# Rounding error in the back-to-front transmission of an absorbing stack

**Question.** Plane layers $j=1,\dots,m$ with complex indices $n_j$ and thicknesses $d_j$ lie between a front medium $0$ and a back medium $s=m+1$. Light of vacuum wavelength $\lambda$ travels along the normal.

(a) Construct the transfer matrix $M$ and express the back-to-front transmission $t'$ through its elements.
(b) Find how strongly rounding of $M$ affects $t'$.
(c) Derive the composition of scattering matrices and bound its rounding error.
(d) Evaluate both for a model of a W word-line stack at 500 nm.

**Premises and conventions.**

- The layers are homogeneous, isotropic, nonmagnetic and linear. The time factor is $e^{-i\omega t}$, so a passive layer has $\operatorname{Im} n_j\ge 0$. All indices have positive real part, and $n_0$ and $n_s$ are real.
- $a$ denotes the electric-field amplitude of the wave running from front to back, and $b$ that of the wave running from back to front.
- The phase of layer $j$ is $\beta_j=2\pi n_jd_j/\lambda$, and $p_j=e^{i\beta_j}$. Hence $|p_j|=e^{-\operatorname{Im}\beta_j}\le 1$.
- Rounding a nonzero number $x$ gives $x(1+\varepsilon)$ with $|\varepsilon|\le u$, where $u$ is the machine precision. Neither overflow nor underflow occurs. Errors are followed to first order in $u$.

## (a) Transfer matrix and transmission

**Interface.** The tangential electric and magnetic fields are continuous between media $i$ and $j$:

$$a_i+b_i=a_j+b_j,\qquad n_i(a_i-b_i)=n_j(a_j-b_j).$$

Dividing the second equation by $n_i$, then adding it to and subtracting it from the first, gives

$$\begin{pmatrix}a_i\\ b_i\end{pmatrix}=A_{ij}\begin{pmatrix}a_j\\ b_j\end{pmatrix},\qquad A_{ij}=\frac1{t_{ij}}\begin{pmatrix}1&r_{ij}\\ r_{ij}&1\end{pmatrix},$$

$$r_{ij}=\frac{n_i-n_j}{n_i+n_j},\qquad t_{ij}=\frac{2n_i}{n_i+n_j}.$$

Since $1-r_{ij}^2=4n_in_j/(n_i+n_j)^2$, the determinant is $\det A_{ij}=(1-r_{ij}^2)/t_{ij}^2=n_j/n_i$.

**Layer.** The forward wave acquires the factor $p_j$ from the front face of the layer to its back face. The backward wave acquires the same factor in the opposite direction. Amplitudes at the front face therefore follow from those at the back face through

$$P_j=\begin{pmatrix}p_j^{-1}&0\\0&p_j\end{pmatrix},\qquad \det P_j=1.$$

**Stack.** Multiplying from front to back,

$$\begin{pmatrix}a_0\\ b_0\end{pmatrix}=M\begin{pmatrix}a_s\\ b_s\end{pmatrix},\qquad M=A_{01}P_1A_{12}P_2\cdots P_mA_{ms}.$$

The determinants of the interfaces telescope, so $\det M=n_s/n_0$.

**Transmission.** For light incident from the back, $a_0=0$. The first row gives $a_s=-(M_{12}/M_{11})\,b_s$. Inserting this in the second row gives

$$\boxed{t'=\frac{b_0}{b_s}=M_{22}-\frac{M_{21}M_{12}}{M_{11}}=\frac{\det M}{M_{11}}}$$

The same elimination gives the other three coefficients. With $b_s=0$, the transmission and reflection from the front are $t=1/M_{11}$ and $r=M_{21}/M_{11}$. With $a_0=0$, the reflection from the back is $r'=-M_{12}/M_{11}$.

## (b) Rounding error of the subtraction

**Amplification factor.** Suppose $M$ has been formed without error and its elements are then rounded. This premise favours the transfer-matrix route. First let $M_{22}$ alone change to $M_{22}(1+\varepsilon)$. Because $t'$ is linear in $M_{22}$, its relative change is

$$\frac{\delta t'}{t'}=\frac{M_{22}}{t'}\,\varepsilon .$$

The amplification factor is therefore

$$K=\left|\frac{M_{22}}{t'}\right|=\left|\frac{M_{11}M_{22}}{\det M}\right|.$$

A relative change of size $u$ in $M_{22}$ produces a relative error $uK$ in $t'$.

**All four elements.** Put $X=M_{21}M_{12}/M_{11}$, so that $t'=M_{22}-X$. To first order,

$$\delta t'=M_{22}\varepsilon_{22}-X(\varepsilon_{21}+\varepsilon_{12}-\varepsilon_{11}).$$

Since $X/t'=M_{22}/t'-1$, we have $|X/t'|\le K+1$, and hence

$$\left|\frac{\delta t'}{t'}\right|\le u\,[K+3(K+1)].$$

The worst case over all admitted perturbations thus lies between $uK$ and $u\,[K+3(K+1)]$. Rounding in the evaluation of $X$ adds at most a fixed multiple of $u(K+1)$, and rounding the final difference adds at most $u$. The order $uK$ remains for $K\ge1$.

**Dependence on thickness.** Extract the growing exponential from each layer:

$$P_j=p_j^{-1}\begin{pmatrix}1&0\\0&p_j^2\end{pmatrix}.$$

Let $N$ be the product that defines $M$, with each $P_j$ replaced by $\operatorname{diag}(1,p_j^2)$. Then $M=N/\prod_jp_j$. With $B=\sum_j\operatorname{Im}\beta_j$, we have $\left|\prod_jp_j\right|=e^{-B}$, so

$$\boxed{K=\frac{n_0}{n_s}\,|N_{11}N_{22}|\,e^{2B}}$$

Because $|p_j^2|\le1$, each element of $N$ is bounded in modulus by the corresponding element of $|A_{01}||A_{12}|\cdots|A_{ms}|$, where the bars act element by element. This bound depends on the indices and the number of layers, and is independent of the thicknesses. For a given sequence of indices, $K$ therefore grows no faster than a constant times $e^{2B}$.

**One film: the growth is reached.** For $m=1$, write $p=p_1$ and $\beta=\beta_1$. Multiplication gives

$$N_{11}=\frac{1+r_{01}r_{1s}p^2}{t_{01}t_{1s}},\qquad N_{22}=\frac{r_{01}r_{1s}+p^2}{t_{01}t_{1s}}.$$

When the absorbing film becomes thick, $p\to0$ and

$$K\,e^{-2\operatorname{Im}\beta}\longrightarrow\frac{n_0}{n_s}\,\frac{|r_{01}r_{1s}|}{|t_{01}t_{1s}|^2}.$$

If both faces reflect, this limit is nonzero, and the worst-case relative error is of order $u\,e^{2\operatorname{Im}\beta}$. If one face has $r=0$, then $N_{22}$ is proportional to $p^2$. This factor cancels the growing exponential, and $K$ stays bounded.

**Cause of the loss.** Inserting the coefficients from part (a) gives $M_{22}=t'-rr'/t$, so

$$K=\left|1-\frac{rr'}{tt'}\right|.$$

The loss is large when the product of the two reflections greatly exceeds the product of the two transmissions in modulus. Then $M_{22}$ and $X$ are nearly equal, and their small difference has to carry $t'$. The form $t'=n_s/(n_0M_{11})$ contains no such subtraction: a small relative error $\varepsilon$ of $M_{11}$ changes $t'$ by the relative amount $-\varepsilon$. The digits are thus lost in the subtraction.

## (c) Composition of scattering matrices

**Definition.** A scattering matrix expresses the outgoing amplitudes of a section through the incoming ones:

$$\begin{pmatrix}b_{\rm left}\\ a_{\rm right}\end{pmatrix}=\begin{pmatrix}r&t'\\ t&r'\end{pmatrix}\begin{pmatrix}a_{\rm left}\\ b_{\rm right}\end{pmatrix}.$$

An interface has $r=r_{ij}$, $r'=r_{ji}=-r_{ij}$, $t=t_{ij}$ and $t'=t_{ji}$. A layer has $r=r'=0$ and $t=t'=p_j$. The inverse $p_j^{-1}$ does not occur.

**Composition.** Let section $A$ stand in front of section $B$, with amplitudes $a,b$ at their common plane. Then

$$a=t_Aa_{\rm left}+r'_Ab,\qquad b=r_Ba+t'_Bb_{\rm right}.$$

With $D=1-r'_Ar_B\ne0$, the solution is

$$a=\frac{t_Aa_{\rm left}+r'_At'_Bb_{\rm right}}D,\qquad b=\frac{r_Bt_Aa_{\rm left}+t'_Bb_{\rm right}}D.$$

Substitution in $b_{\rm left}=r_Aa_{\rm left}+t'_Ab$ and $a_{\rm right}=t_Ba+r'_Bb_{\rm right}$ yields

$$\boxed{t'=\frac{t'_At'_B}{D},\quad t=\frac{t_At_B}{D},\quad r=r_A+\frac{t'_Ar_Bt_A}{D},\quad r'=r'_B+\frac{t_Br'_At'_B}{D}}$$

**Error of one composition.** Suppose all sections satisfy $|r|,|r'|\le R$ and $|t|,|t'|\le T$, and each composition satisfies $|D|\ge d>0$. Let the reflections entering a composition have absolute errors at most $e$, and let the transmissions have relative errors at most $\eta$. The input errors change $D$ by at most $2Re$, so its relative error is at most $2Re/d$ plus a multiple of $u$. The formulas for the transmissions give

$$\eta_{\rm new}\le2\eta+\frac{2R}{d}\,e+c\,u.$$

The second term of either reflection formula contains two transmissions, one reflection and one denominator. Therefore

$$e_{\rm new}\le e+\frac{T^2}{d}\left(e+2R\eta+\frac{2R^2}{d}\,e\right)+c\,u.$$

The constant $c$ collects the roundings of the operations and depends on $R$, $T$ and $d$.

**Error of the stack.** Let $E=\max(e,\eta)$. Both inequalities have the form $E_{\rm new}\le GE+cu$, if $G$ is the larger of

$$2+\frac{2R}{d}\qquad\text{and}\qquad1+\frac{T^2}{d}\left(1+2R+\frac{2R^2}{d}\right).$$

Let the stored interface coefficients and layer factors $p_j$ start with $E\le c_0u$. After $q$ successive levels of composition, summing the geometric series gives

$$\boxed{E\le u\left(c_0G^q+c\,\frac{G^q-1}{G-1}\right)}$$

For given $R,T,d$ and $q$, this bound has no factor $e^{2B}$. Exponentials enter through the factors $p_j$, whose moduli do not exceed one.

**The bounds hold for one film.** For real $n_0>0$ and $\operatorname{Re}n_1>0$,

$$|n_0+n_1|^2-|n_0-n_1|^2=4n_0\operatorname{Re}n_1>0,$$

so $|r_{01}|<1$. In the same way, $|r_{1s}|<1$. Joining the front interface to the layer gives $r'_A=-r_{01}p^2$ and $t'_A=t_{10}p$. Adding the back interface gives

$$t'=\frac{t_{10}t_{s1}\,p}{1+r_{01}r_{1s}p^2},\qquad|D|\ge1-|r_{01}r_{1s}|>0.$$

This lower bound is independent of thickness. The coefficients in the composition are then also bounded independently of thickness. The relative error of $t'$ is of order $u$ for any thickness of the film, under the stated rounding premises.

**Comparison with part (b).** Round the four numbers that enter the last composition for $t'$. Differentiation gives

$$\frac{\delta t'}{t'}=\varepsilon_1+\varepsilon_2+\frac{r'_Ar_B}{D}(\varepsilon_3+\varepsilon_4),$$

where $\varepsilon_1,\varepsilon_2$ belong to the transmissions and $\varepsilon_3,\varepsilon_4$ to the reflections. The relative error from this rounding is therefore at most $uL$, with

$$L=2+2\left|\frac{r'_Ar_B}{D}\right|.$$

## (d) Model word-line stack at 500 nm

**Data.** The model consists of continuous, unpatterned layers. One cell is a metal layer of 30 nm followed by an oxide layer of 25 nm. The assumed index of the metal, which stands for W, is $n=$ 3.5 $+\,i\,\times$ 2.7. The assumed index of the oxide is 1.5. The front and back media have the oxide index, so $\det M=1$ and $t=t'$. The significand has 53 bits and rounding is to nearest, which gives $u=2^{-\text{bits}}=$ 1.11 × 10⁻¹⁶.

**Procedure.** Each metal layer contributes $\operatorname{Im}\beta=$ 1.02, and the oxide contributes zero. The transfer matrix of $\nu$ cells is the $\nu$-th power of the cell matrix. The scattering matrix is obtained by composing two equal sections, which doubles the number of cells at each step. The factor $L$ refers to the last doubling.

| Cells $\nu$ | $e^{2B}$ | $\lvert t'\rvert$ | $K$ | $uK$ | $L$ |
|---|---|---|---|---|---|
| 2 | 58.6 | 0.0727 | 65.2 | 7.23 × 10⁻¹⁵ | 2.72 |
| 4 | 3440 | 0.00487 | 1.47 × 10⁴ | 1.63 × 10⁻¹² | 2.64 |
| 8 | 1.18 × 10⁷ | 2.18 × 10⁻⁵ | 7.34 × 10⁸ | 8.15 × 10⁻⁸ | 2.64 |
| 16 | 1.40 × 10¹⁴ | 4.35 × 10⁻¹⁰ | 1.84 × 10¹⁸ | 204 | 2.64 |

The ratio of $K$ to $e^{2B}$ is the prefactor $|N_{11}N_{22}|$ from part (b). It changes down the table because the number of layers changes.

**Result.** For 8 cells, the subtraction amplifies a relative rounding of $M_{22}$ by 7.34 × 10⁸, a loss of 8.9 decimal digits. For 16 cells, a relative change $u$ in $M_{22}$ shifts the computed $t'$ by 204 times its own magnitude. This exceeds one, so the subtraction guarantees no correct digit of $t'$.

In the scattering calculation, the smallest $|D|$ among the film formation and the four doublings is 1.04. For 16 cells, rounding the inputs of the last composition causes a relative error of at most $uL=$ 2.93 × 10⁻¹⁶. The model stack therefore retains its transmission digits in this step, while the transfer-matrix subtraction can lose all of them.

The subtraction error $uK$ for 4, 8 and 16 cells is compared with the composition bound $uL$ for 16 cells as the thickness of each metal layer varies, with the oxide layers held at 25 nm and the wavelength at 500 nm. With thicker metal $uK$ rises by orders of magnitude, most steeply for the largest number of cells, whereas $uL$ stays of the order of $u$. For 16 cells, $uK$ passes one before the metal reaches the model thickness of 30 nm.

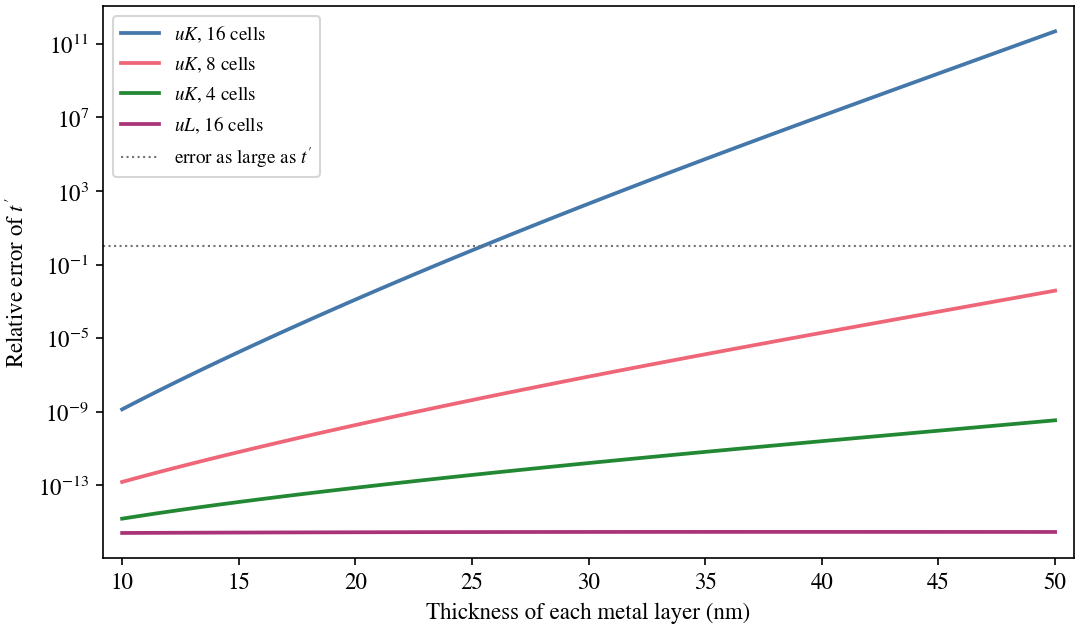

